EXCHANGE AND CORRELATION OF THE ELECTRON GAS WITH A SPLIT COULOMB INTERACTION

Problem

A uniform, spin-unpolarised, nonrelativistic electron gas in three dimensions is in its ground state, in the thermodynamic limit. Lengths are given in bohr (a₀) and energies in hartree (Eh = 27.211 eV). The symbol e² stands for the squared electron charge divided by 4πε₀, so that e² = Eh a₀ and ħ²/m = Eh a₀². The density n and the Fermi wave number kF are fixed by the pure number rₛ:

n = 3/(4π rₛ³ a₀³),   kF = (3π²n)^(1/3) = (9π/4)^(1/3)/(rₛ a₀).

An inverse length μ splits the Coulomb interaction into a long-range part (lr) and a short-range part (sr):

e²/r = e² erf(μr)/r + e² erfc(μr)/r.

Here erf(x) = (2/√π) ∫₀^x exp(−t²) dt and erfc(x) = 1 − erf(x). For each interaction, a uniform positive background obeys the same force law and cancels the direct (Hartree) energy.

All energies are per electron. The exchange energy εx is the interaction energy of the Slater determinant of plane waves that fills the Fermi sphere. The correlation energy is the ground-state energy minus the energy of that determinant. It is written εc for the Coulomb gas and εc(lr) for a gas with the long-range interaction alone. The complementary short-range correlation energy is defined as the difference

εc(sr) = εc − εc(lr).

The pair distribution g(r) is defined so that n g(r) is the mean density of electrons of both spins at distance r from a given electron.

Take rₛ = 2 and μ = 0.5 bohr⁻¹, with μ = 5 bohr⁻¹ for comparison. For the contact value of the Coulomb gas take the assumed model parameter g(0) = g₀ = 0.15. The correlation numbers below belong to this model.

(a) Derive εx(sr) in closed form and evaluate it.
(b) Expand εx(sr) for large μ and compare the first terms with the closed form.
(c) Derive the terms of εc(sr) in μ⁻² and μ⁻³.
(d) Evaluate these terms and decide whether the premises of the expansion hold at the given μ.

Solution

Answer each question marked "Predict" before reading the lines below it.

Step 1. The scales

The data give n = 0.02984 bohr⁻³ and kF = 0.9596 bohr⁻¹.

Predict: exchange couples two states inside the Fermi sphere. With which wave number should μ be compared?

The largest difference between two occupied wave vectors is the diameter 2·kF. We therefore define the pure number

λ = μ/(2·kF) = 0.2605.

Step 2. The two interactions in wave-vector space

The definition of erf gives

erf(μr)/r = (2/√π) ∫₀^μ exp(−t²r²) dt.   (1)

With the convention ṽ(q) = ∫ v(r) exp(−iq·r) d³r, the Gaussian exp(−t²r²) transforms into (π^(3/2)/t³) exp(−q²/(4t²)). Integrating over t gives the long-range transform. Subtracting it from the Coulomb transform 4πe²/q² gives the short-range one:

ṽlr(q) = (4πe²/q²) exp(−q²/(4μ²)),
ṽsr(q) = (4πe²/q²) [1 − exp(−q²/(4μ²))].   (2)

Predict: does ṽsr diverge as q → 0?

The bracket starts as q²/(4μ²), so the limit is finite: ṽsr(0) = πe²/μ². This is the volume integral of the short-range interaction, with the unit energy × volume.

Step 3. Exchange as a single integral

In the determinant, each pair of occupied states of equal spin contributes −ṽ(k − k′) divided by the volume of the system. The factor 2 for spin cancels the factor 1/2 that prevents double counting, which leaves

εx = −(1/n) ∫∫ ṽ(k − k′) d³k d³k′/(2π)⁶,

with both wave vectors inside the Fermi sphere.

Predict: at fixed q = k − k′, what region is available to k?

It is the overlap of two spheres of radius kF whose centres are a distance q apart. Put y = q/(2·kF). For y ≤ 1 the overlap consists of two caps of height h = kF(1 − y), each of volume πh²(kF − h/3). Their total volume is (4π/3)kF³ W(y), where

W(y) = (1 − y)²(2 + y)/2 = 1 − 3y/2 + y³/2.

For y > 1 the overlap is empty. Since (4π/3)kF³/(2π)³ = n/2, the density cancels:

εx = −(1/(4π²)) ∫ q² ṽ(q) W(y) dq,

with q running from 0 to 2·kF. Insert (2), with dq = 2·kF dy and q²/(4μ²) = y²/(4λ²):

εx(sr) = −(2/π) e²kF ∫₀¹ W(y) [1 − exp(−y²/(4λ²))] dy.   (3)

The prefactor is an energy, (2/π) e²kF = (18/π²)^(1/3) (Eh/rₛ).

Step 4. The closed form, part (a)

Predict: what does (3) become as μ → 0?

The exponential vanishes for y > 0, and ∫₀¹ W dy = 1 − 3/4 + 1/8 = 3/8. The result is the exchange energy of the full Coulomb interaction, εx = −(3/4) e²kF/π.

For finite μ write D = exp(−1/(4λ²)). Three Gaussian integrals are needed. The first follows from the definition of erf, the second from the substitution u = y², and the third from the same substitution and an integration by parts:

I₀ = ∫₀¹ exp(−y²/(4λ²)) dy = √π λ erf(1/(2λ)),
I₁ = ∫₀¹ y exp(−y²/(4λ²)) dy = 2λ²(1 − D),
I₃ = ∫₀¹ y³ exp(−y²/(4λ²)) dy = 8λ⁴(1 − D) − 2λ²D.

The integral in (3) equals 3/8 − (I₀ − 3I₁/2 + I₃/2). Collecting terms gives

εx(sr) = −(18/π²)^(1/3) (Eh/rₛ) [3/8 − λB],
B = √π erf(1/(2λ)) + (2λ − 4λ³) exp(−1/(4λ²)) − 3λ + 4λ³.   (4)

At λ = 0.2605 the pieces of B are

√π erf(1/(2λ)) = 1.7607,
(2λ − 4λ³)D = 0.01132,
−3λ + 4λ³ = −0.7109.

Hence B = 1.0611 and 3/8 − λB = 0.09854. The prefactor is 0.6109 Eh, so

εx(sr) = −0.06020 Eh = −1.638 eV.

The Coulomb value is εx = −0.2291 Eh. Exchange is linear in the interaction, so the long-range part is the difference, εx(lr) = −0.1689 Eh. The short-range part carries 26.3 percent of the exchange energy.

Step 5. Exchange at large μ, part (b)

Predict: can an odd power of 1/μ appear in the expansion of (3)?

It cannot, because μ enters through the exponent y²/(4λ²) = (kF/μ)²y². The exponential series converges uniformly on 0 ≤ y ≤ 1 and may be integrated term by term. The moments of W are

∫₀¹ y^(2j) W dy = 3/[(2j + 1)(2j + 2)(2j + 4)],

which gives 1/24 for j = 1 and 1/80 for j = 2. Therefore

εx(sr) = −(2/π) e²kF [(kF/μ)²/24 − (kF/μ)⁴/160 + …].   (5)

With kF³ = 3π²n, the first term is

−πne²/(4μ²) = −(3/16)·Eh/[rₛ³ (μa₀)²].   (6)

Predict: on which side of the closed form do the one-term and two-term sums lie?

For x ≥ 0 we have x − x²/2 ≤ 1 − exp(−x) ≤ x, and W is not negative. The one-term sum therefore lies below εx(sr) and the two-term sum above it, at every μ.

At μ = 0.5 bohr⁻¹, where kF/μ = 1.92:
one term: −0.09375 Eh
closed form: −0.06020 Eh
two terms: −0.04196 Eh

At μ = 5 bohr⁻¹, where kF/μ = 0.192:
one term: −9.37500 × 10⁻⁴ Eh
closed form: −9.32348 × 10⁻⁴ Eh
two terms: −9.32321 × 10⁻⁴ Eh

The first term overestimates the magnitude by 56 percent at the smaller μ and by 0.55 percent at the larger.

The short-range exchange energy εx(sr) is plotted against μ at rₛ = 2, with the closed form (4) lying between the one-term and two-term sums of (5). The three curves merge once μ is well above kF = 0.96 bohr⁻¹, but at the given μ = 0.5 bohr⁻¹ they are already far apart. At still smaller μ the two-term sum turns positive and the one-term sum falls below the Coulomb value, while the closed form stays between that value and zero.

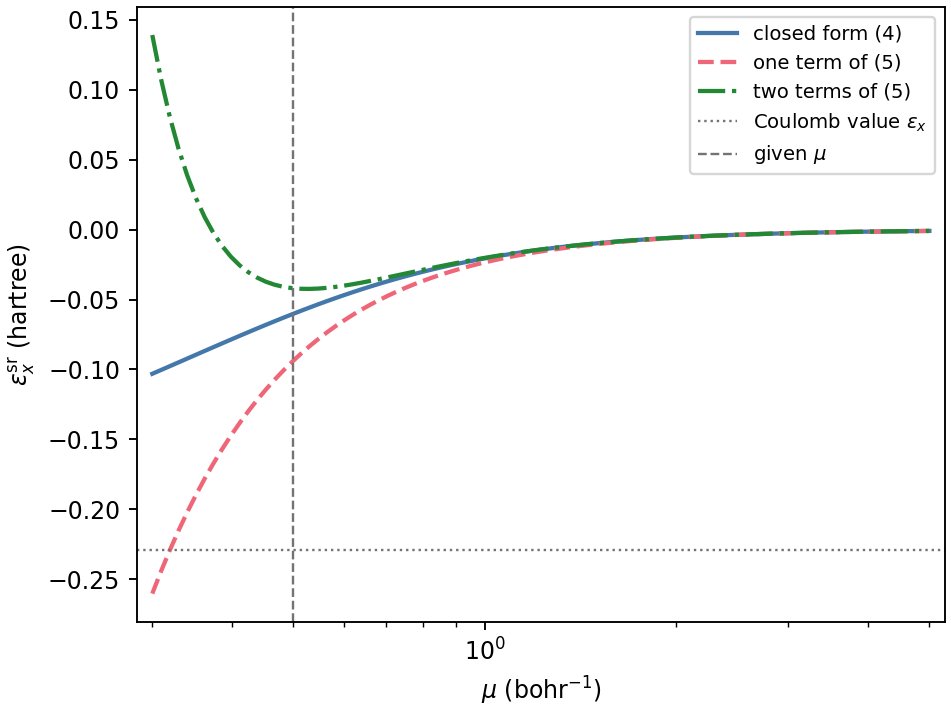

Step 6. Correlation as an integral over μ

Predict: can εc(sr) be found, like exchange, by inserting the short-range interaction into one fixed wave function?

The definition of εc(sr) involves two different ground states, so the change of state with μ has to be followed. We take as a premise that the long-range gas stays uniform and unpolarised, with a ground state that varies smoothly from the given μ to the Coulomb limit μ → ∞. Call its pair distribution gμ(r).

The pair distribution of the determinant is gx(r) = 1 − |⟨exp(ik·r)⟩|²/2, where the average runs over the Fermi sphere. Since ⟨k²⟩ = (3/5)·kF², the average is 1 − (kF r)²/10 + …, and

gx(r) = 1/2 + (kF r)²/10 + ….

By (1), the derivative of the long-range interaction with respect to μ is (2/√π) e² exp(−μ²r²). The Hellmann–Feynman theorem gives the derivative of the ground-state energy as the volume integral of this function times (n/2)(gμ − 1). The derivative of the determinant's energy is the same integral with gx in place of gμ. Subtract the two and put s = μr:

dεc(lr)/dμ = (4√π n e²/μ³) ∫₀^∞ s² exp(−s²) [gμ(s/μ) − gx(s/μ)] ds.   (7)

Because εc(lr) tends to εc as μ → ∞, the integral of (7) from μ to infinity is εc(sr). The Gaussian confines r to distances of order 1/μ, so we need gμ at those distances through order 1/μ.

Step 7. Two electrons close together

The expansion is made for 1/(μa₀) ≪ 1 and kF/μ ≪ 1. As two electrons approach, with the other coordinates held fixed, we take the terms of the Schrödinger equation other than their relative kinetic energy and mutual interaction to stay bounded.

Components of the pair with nonzero relative angular momentum vanish at least as fast as r. They contribute to gμ at order r², that is μ⁻², and can be dropped at the order sought. This removes the parallel-spin pairs, whose wave function is odd in the relative coordinate.

The reduced mass is m/2, so the relative kinetic energy is −(ħ²/m)∇². For the spherically symmetric component ψ, division by Eh a₀²μ² gives

−(1/s) d²(sψ)/ds² + [1/(μa₀)] [erf(s)/s] ψ = terms of order μ⁻².

Write ψ = ψ₀[1 + f(s)/(μa₀) + …], where ψ₀ is the contact value of the Coulomb wave function. At order 1/μ,

d²(sf)/ds² = erf(s).

One integration gives s erf(s) + exp(−s²)/√π plus a constant C. A second integration, with f required to be finite at s = 0, gives

f(s) = [s/2 + 1/(4s)] erf(s) + exp(−s²)/(2√π) + C.   (8)

Predict: what fixes C?

It is fixed by matching at large s, where

ψ → ψ₀[1 + r/(2a₀) + C/(μa₀) + 1/(4μ²a₀r) + …].

The first two terms are the Coulomb cusp. Our matching premise is that, at fixed r, the wave function departs from the Coulomb one at the order of the volume integral of the removed interaction, πe²/μ². A term in 1/μ is then excluded, so C = 0.

Squaring ψ and integrating over the other coordinates gives

gμ(s/μ) = g₀[1 + 2f(s)/(μa₀) + …].   (9)

Since f(0) = 1/√π, the contact value is g₀[1 + 2/(√π μa₀) + …]. Removing the short-range repulsion thus raises the probability of contact.

Step 8. The two correlation terms, part (c)

Through order 1/μ, the bracket in (7) is g₀ − 1/2 + 2g₀f(s)/(μa₀). The constant part needs ∫₀^∞ s² exp(−s²) ds = √π/4. The part with f needs three integrals, of which the first two follow by parts:

∫₀^∞ s³ erf(s) exp(−s²) ds = 5/(8√2),
∫₀^∞ s erf(s) exp(−s²) ds = 1/(2√2),
∫₀^∞ s² exp(−2s²) ds = √π/(8√2).

By (8) their weights are 1/2, 1/4 and 1/(2√π), so

∫₀^∞ s² exp(−s²) f(s) ds = (5 + 2 + 1)/(16√2) = 1/(2√2).

Equation (7) becomes

dεc(lr)/dμ = πne²(g₀ − 1/2)/μ³ + 2√(2π) ne²g₀/(a₀μ⁴) + ….

Integrate from μ to infinity and insert n = 3/(4π rₛ³ a₀³) and e² = Eh a₀:

εc(sr) = 3(g₀ − 1/2) Eh/[8 rₛ³ (μa₀)²] + g₀ Eh/[√(2π) rₛ³ (μa₀)³] + ….   (10)

The dots stand for terms that vanish faster than μ⁻³.

Predict: would the Coulomb pair distribution g₀(1 + r/a₀), used in place of gμ, give the same result?

It would replace f by s/2, and the integral 1/(2√2) by 1/4. The first term of (10) would be unchanged, but the second would be too small by a factor √2. The change of the wave function with μ therefore enters at order μ⁻³.

As a check, add (6) to the first term of (10). The sum is (n/2)(g₀ − 1)πe²/μ², which is half the density deficit at contact, taken with its sign, times the volume integral ṽsr(0) of Step 2.

Step 9. The numbers, part (d)

Predict: for g₀ between 0 and 1/2, do the two terms of (10) reinforce or oppose each other?

The first is negative and the second positive, so they oppose each other. Their ratio is −μ*/μ, where

μ* = 8g₀/[3√(2π)(1/2 − g₀)a₀] = 0.456 bohr⁻¹.

At μ = 0.5 bohr⁻¹:
term in μ⁻²: −0.06563 Eh
term in μ⁻³: 0.05984 Eh
sum: −0.00578 Eh = −0.157 eV

At μ = 5 bohr⁻¹:
term in μ⁻²: −6.563 × 10⁻⁴ Eh
term in μ⁻³: 5.984 × 10⁻⁵ Eh
sum: −5.96 × 10⁻⁴ Eh = −0.0162 eV

At the larger μ, the expansion parameters are 1/(μa₀) = 0.20 and kF/μ = 0.192, and the second term cancels 9.1 percent of the first.

At the given μ, the parameters are 1/(μa₀) = 2.0 and kF/μ = 1.92. Both exceed 1, so the premises of Step 7 are not met. The second term cancels 91 percent of the first, and the sum would change sign if the assumed g₀ were raised from 0.15 to above 0.160.

At rₛ = 2 and μ = 0.5 bohr⁻¹, the short-range exchange energy is thus −0.0602 Eh, from the closed form (4), which holds for every positive μ. The two-term correlation formula (10) gives −0.00578 Eh for the model. This is the value of a truncated expansion outside its premises, and it does not determine εc(sr) at that μ.